# Temperature tolerance for uniform caustic thinning

**Conventions and premises.** A wafer of uniform initial thickness is etched on both faces. The removal $h$ is the thickness lost from the two faces together. Every point is etched for the same time $t$, the bath composition is uniform and constant, and both faces have the same crystal orientation and, at a given position, the same temperature. Temperatures are absolute unless marked °C, $k_B$ is Boltzmann's constant, and activation energies are per particle. A spread such as $\Delta T$ or $\Delta h$ is the full difference between the largest and the smallest value. $\Delta T$ refers to the wafer surface and $\Delta T_b$ to the bath.

## Problem 1. Removal and its temperature sensitivity

In reaction-limited etching each face recedes at the Arrhenius rate

$$v(T)=v_0\exp\left(-\frac{E_a}{k_BT}\right),$$

where $v_0$ and $E_a>0$ are independent of temperature. Find the removal at constant temperature and its logarithmic sensitivity $s=d\ln h/dT$ at fixed time. Can a change of etch time correct an uneven removal caused by a steady temperature pattern?

**Solution.** The two faces give

$$h(T)=2v_0t\exp\left(-\frac{E_a}{k_BT}\right).\tag{1}$$

Since $\ln h=\ln(2v_0t)-E_a/(k_BT)$, differentiation yields

$$s=\frac{E_a}{k_BT^2}=\frac{\gamma}{T},\qquad \gamma\equiv\frac{E_a}{k_BT}.\tag{2}$$

The sensitivity is positive, so the hottest point of the wafer ends thinnest and the coldest point ends thickest. The final thickness spread equals the removal difference between these two points.

A change of $t$ multiplies every local removal by the same factor. It can bring the mean removal to its target, but it leaves the ratio of the removals at any two points unchanged. The unevenness therefore remains.

## Problem 2. A temperature difference held across the wafer

The hottest and coldest points are held at $T_\pm=T\pm\Delta T/2$ throughout the etch. Let $h$ be the removal at the midpoint temperature $T$. Find the ratio of the removals $h_+$ and $h_-$ at these points, their difference to first order in $\Delta T$, and the leading correction.

**Solution.** Put $u=\Delta T/(2T)$, so that $T_\pm=T(1\pm u)$ with $0<u<1$. Dividing Eq. (1) at $T_\pm$ by Eq. (1) at $T$ removes $v_0$ and $t$:

$$h_\pm=h\exp\left(\gamma-\frac{\gamma}{1\pm u}\right)=h\exp\left(\pm\frac{\gamma u}{1\pm u}\right).\tag{3}$$

The ratio follows from the difference of the two exponents:

$$\ln\frac{h_+}{h_-}=\frac{2\gamma u}{1-u^2}=\frac{E_a\,\Delta T}{k_B\left(T^2-\Delta T^2/4\right)}.$$

For the difference, insert $\gamma u/(1+u)=\gamma(u-u^2+u^3-\dots)$ into the exponential series and collect powers of $u$:

$$\frac{h_+}{h}=1+\gamma u+\left(\frac{\gamma^2}{2}-\gamma\right)u^2+\left(\frac{\gamma^3}{6}-\gamma^2+\gamma\right)u^3+\dots$$

The series for $h_-$ follows on replacing $u$ by $-u$. The even powers cancel in $\Delta h=h_+-h_-$, and $2\gamma u=s\,\Delta T$, so

$$\Delta h=h\,s\,\Delta T\left[1+\frac{\gamma^2-6\gamma+6}{24}\left(\frac{\Delta T}{T}\right)^2+O(u^4)\right].\tag{4}$$

To first order,

$$\boxed{\Delta h=h\,\frac{E_a\,\Delta T}{k_BT^2}}\tag{5}$$

The correction in Eq. (4) is small when both $s\,\Delta T\ll1$ and $\Delta T\ll T$. Because $h$ and $T$ are referred to the midpoint temperature, the relative correction has no term linear in $\Delta T$.

## Problem 3. The condition of reaction limitation

Consider a model in which the etchant is consumed at the surface with flux $k_sc_s$ and supplied from the bath with flux $k_m(c_b-c_s)$. Here $c_s$ and $c_b$ are the surface and bath concentrations. The coefficients vary as $k_s\propto e^{-E_a/k_BT}$ and $k_m\propto e^{-E_m/k_BT}$, and $k_m$ also depends on the local flow. Each etchant particle consumed removes a fixed volume $\Omega$ of solid. Find the first-order change in removal due to changes of temperature and flow, and identify the limit in which Eq. (5) holds.

**Solution.** In the steady state the two fluxes are equal, which gives $c_s=k_mc_b/(k_s+k_m)$. The recession rate is

$$v=\Omega k_sc_s=\frac{\Omega c_b}{1/k_s+1/k_m}.$$

Define the Damköhler number $\mathrm{Da}=k_s/k_m$. Logarithmic differentiation gives

$$d\ln v=\frac{1}{1+\mathrm{Da}}\,d\ln k_s+\frac{\mathrm{Da}}{1+\mathrm{Da}}\,d\ln k_m.$$

Let the temperature change by $\delta T$, and let the flow change $k_m$ by a fraction $f$ at fixed temperature. Then $d\ln k_s=E_a\,\delta T/(k_BT^2)$ and $d\ln k_m=E_m\,\delta T/(k_BT^2)+f$. At fixed time $h$ is proportional to $v$, so

$$\frac{\delta h}{h}=\frac{E_{\rm eff}\,\delta T}{k_BT^2}+\frac{\mathrm{Da}}{1+\mathrm{Da}}\,f,\qquad E_{\rm eff}=\frac{E_a+\mathrm{Da}\,E_m}{1+\mathrm{Da}}.\tag{6}$$

Reaction limitation is the limit $\mathrm{Da}\to0$. In it $E_{\rm eff}\to E_a$, the flow term vanishes, and Eq. (6) reduces to Eq. (5).

## Problem 4. A difference that decays during the etch

Return to reaction-limited etching. Two points have the temperatures $T\pm\Delta T(t')/2$ at time $t'$, with $T$ constant. Find their removal difference to first order, and evaluate it for $\Delta T(t')=\Delta T_0e^{-t'/\tau}$.

**Solution.** To first order the local thinning rates are $2v(T)\,[1\pm s\,\Delta T(t')/2]$. Integrating their difference and using $h=2v(T)\,t$ gives

$$\Delta h=h\,s\;\frac1t\int_0^t\Delta T(t')\,dt'.$$

Equation (5) therefore holds with the time average of the temperature difference in place of $\Delta T$. For the exponential decay,

$$\Delta h=h\,s\,\Delta T_0\,\frac{\tau}{t}\left(1-e^{-t/\tau}\right).\tag{7}$$

For $\tau\gg t$ this returns to the held difference of Problem 2. For $\tau\ll t$ it becomes $2v\,s\,\Delta T_0\,\tau$. The error left by a short transient is thus independent of the total removal, whereas the error from a held difference grows in proportion to it.

## Problem 5. From bath temperature to wafer temperature

Model the wafer as a disc of radius $R$, fixed thickness $d$ and constant thermal conductivity $\kappa$. Its temperature is steady and uniform through the thickness, and its rim is insulated. Each face exchanges heat with the bath through a uniform coefficient $H$. Each face also receives a heat flux from the reaction that is proportional to the etch rate and equals $Q$ at temperature $T$. Work to first order in the temperature deviations, and take $b\equiv Qs/H<1$.

(a) Bound the wafer spread $\Delta T$ for an arbitrary bath pattern of spread $\Delta T_b$ over the disc.

(b) Find $\Delta T$ when the bath temperature varies linearly across the disc.

**Solution.** Write the wafer temperature as $T+\theta$ and the bath temperature as $T-Q/H+\theta_b$. The offset $Q/H$ is the temperature drop that carries away the reaction heat when $\theta=\theta_b=0$. By Eq. (2) the heat released per face is $Q(1+s\theta)$. The heat balance per unit area is

$$\kappa d\,\nabla^2\theta+2Q(1+s\theta)-2H\left(\theta-\theta_b+\frac{Q}{H}\right)=0.$$

The constant terms cancel, and division by $2H(1-b)$ leaves

$$\ell^2\nabla^2\theta=\theta-\frac{\theta_b}{1-b},\qquad \ell=\sqrt{\frac{\kappa d}{2H(1-b)}}.\tag{8}$$

(a) At a maximum of $\theta$, including one on the insulated rim, the gradient vanishes and $\nabla^2\theta\le0$. Equation (8) then gives $\theta_{\max}\le\theta_{b,\max}/(1-b)$. The same argument at a minimum gives $\theta_{\min}\ge\theta_{b,\min}/(1-b)$. Subtraction yields

$$\Delta T\le\frac{\Delta T_b}{1-b}.\tag{9}$$

(b) In polar coordinates $(\rho,\varphi)$ take $\theta_b=G\rho\cos\varphi$ with $G>0$, so that $\Delta T_b=2GR$. This function has zero Laplacian, so $\theta_b/(1-b)$ is a particular solution. The homogeneous solution with the same angular dependence that is regular at the centre is $I_1(\rho/\ell)\cos\varphi$, where $I_n$ denotes the modified Bessel function of the first kind. The rim condition $\partial\theta/\partial\rho=0$ fixes its coefficient:

$$\theta=\frac{G}{1-b}\left[\rho-\ell\,\frac{I_1(\rho/\ell)}{I_1'(z)}\right]\cos\varphi,\qquad z=\frac{R}{\ell}.$$

The derivative $I_1'=(I_0+I_2)/2$ increases with its positive argument, so the bracket increases from the centre to the rim. The extremes of $\theta$ therefore lie on the rim at $\varphi=0$ and $\varphi=\pi$, and the centre is at the midpoint temperature $T$. The spread is

$$\Delta T=\eta\,\Delta T_b,\qquad \eta=\frac{1}{1-b}\left[1-\frac{I_1(z)}{z\,I_1'(z)}\right].\tag{10}$$

Lateral conduction lowers the spread through the bracket, and reaction heat raises it through $1/(1-b)$. For $R\gg\ell$ and $b\ll1$, $\eta$ tends to 1 and the wafer takes on the spread of the bath.

## Problem 6. The temperature tolerance

The removal spread of a reaction-limited etch must not exceed $\Delta h_{\max}$. Find the allowed steady temperature spreads of the wafer and of the bath, to first order.

**Solution.** Solving Eq. (5) for the temperature difference gives the limit on the wafer:

$$\boxed{\Delta T_{\max}=\frac{k_BT^2}{E_a}\,\frac{\Delta h_{\max}}{h}}\tag{11}$$

By Eq. (10), a linear bath pattern meets the tolerance when $\Delta T_b\le\Delta T_{\max}/\eta$. By Eq. (9), the condition $\Delta T_b\le(1-b)\,\Delta T_{\max}$ is sufficient for any pattern. When $R\gg\ell$ and $b\ll1$, both conditions reduce to Eq. (11) applied directly to the bath.

At a given removal, Eq. (11) contains neither $v_0$ nor $t$. Doubling the removal halves the allowed temperature spread. At fixed $h$ and $E_a$, a colder etch takes longer by Eq. (1) and has a tighter tolerance, since $\Delta T_{\max}\propto T^2$.

## Problem 7. Thinning silicon in concentrated KOH

A silicon wafer is to lose 30 µm in concentrated KOH, with the wafer centre at 70 °C and a removal spread of at most 0.5 µm. Model the etch with an assumed activation energy of 0.6 eV and an assumed rate of 15 nm/s per face at this temperature. All results below belong to this model.

(a) Find the etch time, the removal spread caused by a held difference of 1 K, and the allowed wafer temperature spread. Check the linearisation.

(b) Tabulate the allowed spread for tolerances of 0.25, 0.5 and 1 µm, using also the assumed activation energies 0.4 and 0.8 eV.

(c) Find the allowed bath spread for a radius of 150 mm and a thickness of 775 µm. Assume $H=$ 1000 W/(m² K) and $Q=$ 500 W/m². Take the compiled thermal conductivity of silicon, 130 W/(m K) (Ioffe Institute, temperature not stated), to apply at the etch temperature.

(d) Does an initial difference of 2 K meet the tolerance if it decays with an assumed time constant of 30 s?

(e) Find the allowed wafer spread at the same removal if transport enters with the assumed values $\mathrm{Da}=$ 0.05 and $E_m=$ 0.2 eV. Treat uniform flow first, and then a flow that makes $k_m$ higher at the hottest point than at the coldest by an assumed 10 %.

**Solution.** (a) The etch time is $t=h/(2v)=$ 1000 s. At $T=$ 343.15 K, Eq. (2) gives $\gamma=$ 20.3 and $s=$ 0.0591 K⁻¹. By Eq. (5), a held difference of 1 K produces a removal spread of 1.77 µm, which exceeds the tolerance. Equation (11) gives

$\Delta T_{\max}=$ **0.282 K**,

or ±0.141 K about the midpoint temperature. At this spread the relative correction in Eq. (4) is 8.3 × 10⁻⁶.

(b) Equation (11) gives the following values of $\Delta T_{\max}$.

| $\Delta h_{\max}$ (µm) | $E_a=$ 0.4 eV | $E_a=$ 0.6 eV | $E_a=$ 0.8 eV |
|---|---|---|---|
| 0.25 | 0.211 K | 0.141 K | 0.106 K |
| 0.5 | 0.423 K | 0.282 K | 0.211 K |
| 1 | 0.846 K | 0.564 K | 0.423 K |

(c) The reaction heat gives an offset $Q/H=$ 0.50 K between wafer and bath, and a feedback parameter $b=$ 0.0296. From Eq. (8), $\ell=$ 7.20 mm and $z=$ 20.8. Equation (10) then gives $\eta=$ 0.980. This is below 1, so lateral conduction outweighs the heat feedback. A linear bath pattern may have a spread of **0.288 K** across the diameter, and a spread of at most **0.274 K** is sufficient for any pattern.

(d) Equation (7) gives $\Delta h=$ 0.106 µm, which meets the tolerance. The initial difference exceeds $\Delta T_{\max}$, but its time average, 0.0600 K, lies below it.

(e) Equation (6) gives $E_{\rm eff}=$ 0.581 eV. With uniform flow, replacing $E_a$ by $E_{\rm eff}$ in Eq. (11) raises the allowed spread to 0.291 K. With uneven flow, the second term of Eq. (6) adds 0.143 µm to the removal difference. Subtracting this from the tolerance leaves an allowed wafer spread of 0.208 K, which is tighter than the reaction-limited value of 0.282 K.

Compared with the reaction-limited value, the allowed wafer spread rises only slightly with $\mathrm{Da}$ in uniform flow, but falls steeply when $k_m$ is 10 % higher at the hottest point than at the coldest. The plot shows both cases to first order at 70 °C, with $h=$ 30 µm, $\Delta h_{\max}=$ 0.5 µm, $E_a=$ 0.6 eV and $E_m=$ 0.2 eV held fixed. Both curves approach Eq. (11) as $\mathrm{Da}\to0$, while the lower one heads for zero at $\mathrm{Da}=$ 0.20, where the uneven flow alone uses up the whole tolerance.

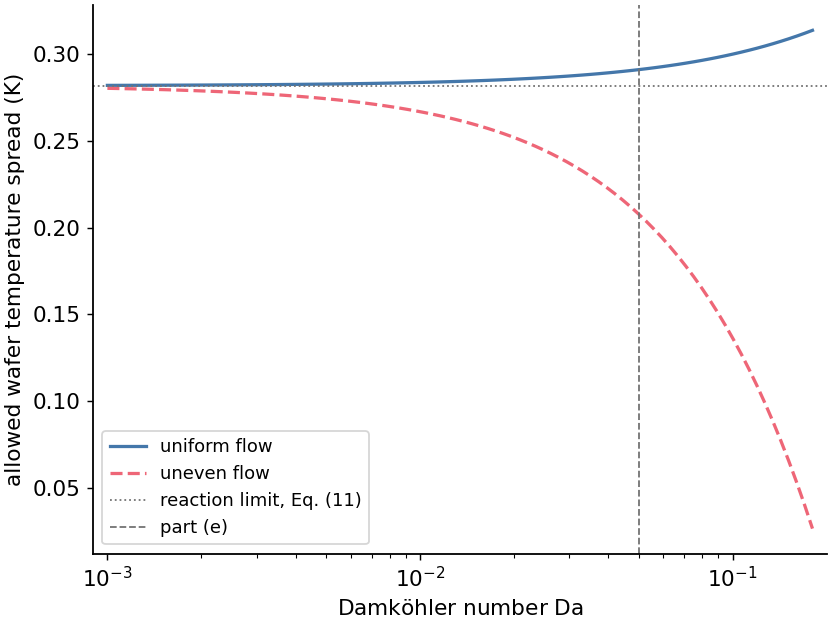

